# Heating of gas during rapid venting: limits and scaling

## 1. Model and result

**Premises**

- Rigid chamber of volume $V$, filled from absolute pressure $P_1$ to $P_2>P_1$.
- Residual and supplied gas are the same ideal gas with constant molar heat capacities $C_P$, $C_V$; $C_P-C_V=R$, $g=C_P/C_V$.
- Supply at constant stagnation temperature $T_0$, with a supply pressure of at least $P_2$.
- No heat reaches the walls during the fill (dropped in section 5).
- At the end the pressure is uniform and the bulk kinetic energy has dissipated.

Temperature means $T=PV/(nR)$, the mean over the amount of gas $n$. The internal energy is then $nC_VT=C_VPV/R$, even if the gas is not uniform in temperature.

**Balance.** Each mole that enters brings the enthalpy $C_PT_0$:

$$C_V(n_2T_2-n_1T_1)=C_PT_0\,(n_2-n_1).$$

Insert $n=PV/(RT)$ and divide by $C_VV/R$:

$$P_2-P_1=gT_0\left(\frac{P_2}{T_2}-\frac{P_1}{T_1}\right)
\;\Rightarrow\;
T_2=\frac{gT_0}{1+\dfrac{P_1}{P_2}\left(\dfrac{gT_0}{T_1}-1\right)}.$$

For $P_1\to0$ this gives $T_2\to gT_0$. The excess over $T_0$ is the flow work: $C_V(T_2-T_0)=RT_0$ per mole.

## 2. Dimensional analysis

Candidate quantities: $T_2,T_1,T_0,P_1,P_2,V,C_V,C_P$ and the molar flow $\dot n$, which stands for valve size. That makes nine.

Dimensions: energy, length, temperature, amount, time. Energy counts as a separate dimension because no inertial mass enters the balance. The set $T_0,P_2,V,C_V,\dot n$ is dimensionally independent, so the rank is 5 and $9-5=4$ groups remain:

$$\tau=\frac{T_2}{T_0},\qquad \theta=\frac{T_1}{T_0},\qquad r=\frac{P_1}{P_2},\qquad g.$$

- Time occurs in $\dot n$ alone, so valve size drops out.
- $V$ can lose its length dimension only through a pressure, and the energy $P_2V$ only through a heat capacity. This leaves the amount $P_2V/(C_VT_0)$, which only $\dot n$ could cancel, at the cost of bringing in time. Volume drops out.

The result becomes

$$\tau=\frac{g\theta}{\theta(1-r)+rg}.$$

The balance reduces the count further: $g$ and $T_0$ enter as the product $gT_0$, so $\tau/g$ depends on $r$ and $\theta/g$.

## 3. One number controls the crossover

Let $N$ be the ratio of added to residual gas. From the balance, $n_2-n_1=(P_2-P_1)V/(gRT_0)$, hence

$$N=\frac{n_2-n_1}{n_1}=\frac{\theta(1-r)}{rg},\qquad
\tau=\frac{\theta+gN}{1+N},\qquad
\frac{T_2-T_1}{gT_0-T_1}=\frac{N}{1+N}.$$

The final temperature is a weighted mean of $T_1$ and $gT_0$, with the amounts as weights.

- $N\ll1$: fraction of the full change $=N-N^2+\dots$
- $N\gg1$: fraction $=1-1/N+\dots$
- $N=1$: half of the full change.

Solving $N=1$ for each parameter gives one surface in three forms:

$$r_c=\frac{\theta}{g+\theta},\qquad \theta_c=\frac{rg}{1-r},\qquad g_c=\frac{\theta(1-r)}{r}.$$

Sign of the change: the gas warms for $T_1<gT_0$, keeps its temperature for $T_1=gT_0$, and cools for $T_1>gT_0$.

**Local exponents**, from logarithmic derivatives of $\tau$:

$$\frac{\partial\ln T_2}{\partial\ln T_1}=\frac1{1+N},\qquad
\frac{\partial\ln T_2}{\partial\ln (gT_0)}=\frac N{1+N},\qquad
\frac{\partial\ln T_2}{\partial\ln (P_2/P_1)}=1-\frac{T_2}{gT_0}.$$

The first two sum to 1, as they must for a temperature built from two temperatures.

## 4. Regimes of each parameter

### Pressure ratio $r$

**Nearly empty start, $r\to0$.** Put $s=r(g/\theta-1)$. Then $\tau=g/(1+s)$ and

$$\tau\simeq g(1-s)=g-\frac{r\,g(g-\theta)}{\theta}.$$

The ratio of this form to the full result is $(1-s)(1+s)=1-s^2$, so its relative error is $s^2$.

**Small top-up, $\varepsilon=1-r\to0$.** Subtract $\theta$ from $\tau$:

$$\tau-\theta=\frac{\theta(g-\theta)\,\varepsilon}{g-\varepsilon(g-\theta)}
=\frac{\theta(g-\theta)}{g}\,\varepsilon\left[1+\frac{g-\theta}{g}\,\varepsilon+\dots\right].$$

At $\theta=1$ the leading coefficient is $1-1/g$, the same as for isentropic compression, $dT/T=(1-1/g)\,dP/P$. For general $\theta$ the added fraction is $N\simeq\theta\varepsilon/g$, and the first-order change splits into compression of the residual gas and mixing with gas supplied at $T_0$:

$$\frac{\theta(g-\theta)}{g}\,\varepsilon=\theta\left(1-\frac1g\right)\varepsilon+\frac{\theta\varepsilon}{g}\,(1-\theta).$$

At $\theta=1$ the mixing term vanishes, because the added gas is supplied at the initial temperature of the residual gas.

The two first-order lines meet at the crossover $r_c=$ 0.417, where both lie 2.8 % below the full result. The plot shows $\tau$ against $r$ for $\theta=1$ and an assumed $g=$ 1.4. Each line touches the full curve at its own end, $r=0$ for the nearly empty start and $r=1$ for the small top-up.

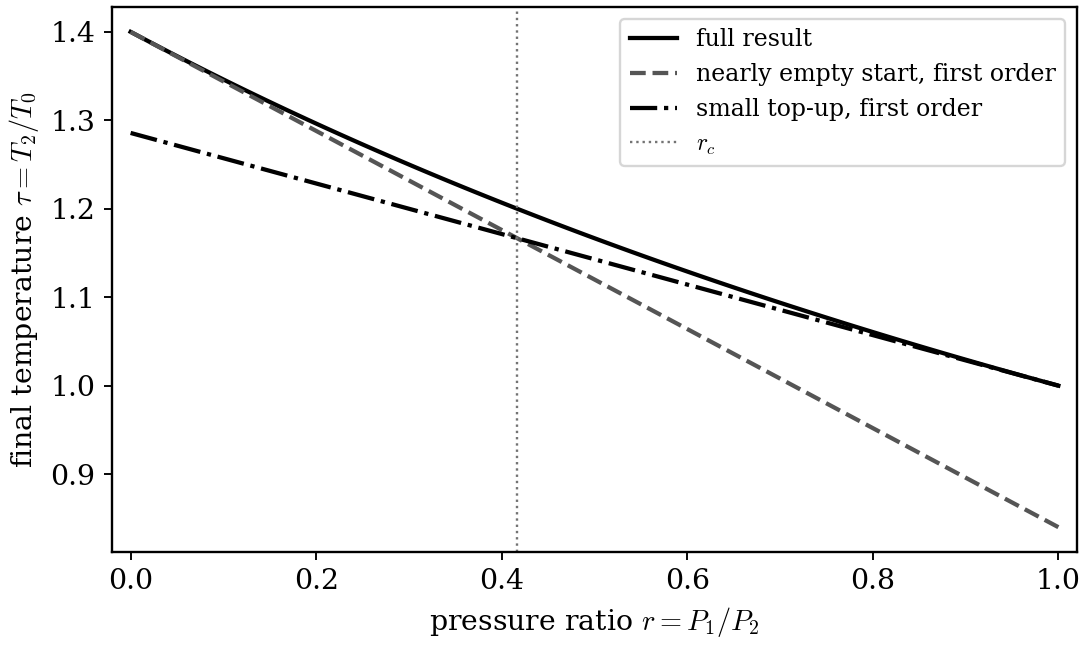

### Initial temperature $\theta$

In terms of $\theta_c$ the result is a saturation curve:

$$\tau=\frac{g}{1-r}\,\frac{\theta}{\theta+\theta_c}.$$

- **Cold residual gas, $\theta\ll\theta_c$:** $\tau\simeq\dfrac{\theta}{r}\left(1-\dfrac{\theta}{\theta_c}\right)$. To leading order $T_2=T_1P_2/P_1$: the amount of gas barely changes, so temperature follows pressure.
- **Hot residual gas, $\theta\gg\theta_c$:** $\tau\simeq\dfrac{g}{1-r}\left(1-\dfrac{\theta_c}{\theta}\right)$. The residual gas holds few moles but keeps its energy $C_VP_1V/R$, which lifts the plateau above $g$.

### Heat-capacity ratio $g$

**Many internal degrees of freedom, $\delta=g-1\to0$,** with $\theta=1$:

$$\tau=\frac{1+\delta}{1+r\delta}=1+(1-r)\,\delta-r(1-r)\,\delta^2+\dots$$

The heating vanishes in proportion to $g-1=R/C_V$.

**Formal limit $g\gg g_c$:**

$$\tau=\frac{\theta}{r}\,\frac{g}{g+g_c}\simeq\frac{\theta}{r}\left(1-\frac{g_c}{g}\right).$$

For fixed $g$ this regime is entered by raising $r$ above $r_c$, which lowers $g_c$ below $g$.

### Supply temperature $T_0$

$T_0$ acts through $gT_0$. At fixed $T_1$, a hot supply ($gT_0\gg g_cT_0$ evaluated as $T_1(1-r)/r$) gives $T_2\to T_1/r$. A cold supply gives $T_2\to gT_0/(1-r)$. These are the two limits in $\theta$ read in reverse.

## 5. How rapid is rapid? Heat loss to the walls

Now let the walls stay at $T_w$ and take up heat at the rate $U(T-T_w)$, with constant $U$ and constant molar flow $\dot n$:

$$C_V\frac{d(nT)}{dt}=C_PT_0\dot n-U(T-T_w).$$

Divide by $C_V\dot n$ and use $dn=\dot n\,dt$. One new group appears besides $T_w/T_0$:

$$n\frac{dT}{dn}+(1+b)\,T=gT_0+bT_w,\qquad b=\frac{U}{\dot nC_V}.$$

With $\mu=n/n_1$ the solution is

$$T=T_\infty+(T_1-T_\infty)\,\mu^{-(1+b)},\qquad T_\infty=\frac{gT_0+bT_w}{1+b}.$$

Valve size returns through $b$. From here on $T_1=T_w=T_0$. The final amount follows from $P_2/P_1=\mu\tau$:

$$\tau=1+\frac{g-1}{1+b}\left[1-\mu^{-(1+b)}\right],\qquad
\frac{P_2}{P_1}=\mu+\frac{g-1}{1+b}\left(\mu-\mu^{-b}\right).$$

**Fast fill, $b\to0$, at fixed $P_2/P_1$.** Let $\tau_0$, $\mu_0=1+N$ be the values at $b=0$. Differentiate $\tau(\mu,b)$ with $\mu=P_2/(P_1\tau)$:

$$\frac{d\tau}{db}=\frac{\partial\tau/\partial b}{1+(\mu/\tau)\,\partial\tau/\partial\mu}.$$

At $b=0$ the parts are

$$\frac{\partial\tau}{\partial b}=-(g-1)\left[1-\frac{1+\ln\mu_0}{\mu_0}\right],\qquad
1+\frac{\mu_0}{\tau_0}\frac{\partial\tau}{\partial\mu}=\frac{\mu_0\tau_0+g-1}{\mu_0\tau_0}=\frac{g}{\tau_0},$$

where the last step uses $\mu_0\tau_0=g\mu_0-(g-1)$. Therefore

$$\tau\simeq\tau_0-b\,\frac{(g-1)\tau_0}{g}\left[1-\frac{1+\ln\mu_0}{\mu_0}\right].$$

**Slow fill, $b\to\infty$:** $\tau\simeq1+(g-1)/b$. The rise is proportional to the flow.

**Crossover.** For an empty start the rise is $(g-1)T_0/(1+b)$, which is halved at $b=1$, that is at $\dot n_c=U/C_V$.

**Size scaling.** The fill lasts $t_v=(\mu-1)n_1/\dot n=b(\mu-1)\,n_1C_V/U$. For similar chambers of size $L$ with equal pressures, temperatures and heat-transfer coefficient, $n_1\propto L^3$ and $U\propto L^2$. Equal $b$, and so equal $T_2$, then requires $t_v\propto L$.

## 6. Numbers: nitrogen refill in a purge cycle

**Conditions:** $P_1=$ 20 kPa, $P_2=$ 100 kPa, $T_0=T_1=T_w=$ 295 K. Nitrogen is modelled as an ideal gas with an assumed $g=$ 1.4, the equipartition value for a rigid diatomic rotor.

**Insulated fill**

- $r=$ 0.200, $N=$ 2.86: more gas is added than was left, so the refill lies on the nearly-empty side.
- $T_2=$ 382.4 K, a rise of 87.4 K. The empty-chamber value is $gT_0=$ 413.0 K.
- First-order form in $r$: 380.0 K, low by $s^2=$ 0.64 %.
- Crossover: $r_c=$ 0.417, or $P_1=$ 41.7 kPa at this $P_2$.
- To end within 10 K of $gT_0$, the refill must start at or below 6.20 kPa.

**Two consequences for the cycle**

1. *Pressure sag.* If the valve shuts at $P_2$ and the gas then cools to the wall temperature at constant volume, the pressure falls to $P_2T_w/T_2=$ 77.1 kPa.
2. *Weaker dilution.* With clean supply gas, the mole fraction of a trace impurity in the residual gas falls by $\mu=n_2/n_1$. The insulated fill gives $\mu=$ 3.86; a fill held at wall temperature gives $P_2/P_1=$ 5.

**With wall loss.** Assumed model chamber: $V=$ 0.05 m³, $U=$ 5 W/K, and the three assumed flows in the table.

| $\dot n$ (mol/s) | $b$ | $T_2$ (K) | $\mu$ | fill time (s) |
|---|---|---|---|---|
| 0.5 | 0.481 | 365 | 4.05 | 2.48 |
| 0.1 | 2.41 | 329 | 4.48 | 14.2 |
| 0.02 | 12.0 | 304 | 4.85 | 78.5 |

- Fast-fill formula at the highest flow: 362 K.
- Slow-fill formula at the lowest flow: 305 K.
- For this pressure ratio the insulated rise is halved at $b=$ 1.64, above the empty-start value of 1. The corresponding flow is 0.146 mol/s.

In this model a slower refill lowers the peak temperature, reduces the sag after closing, and brings the dilution per cycle closer to $P_2/P_1$.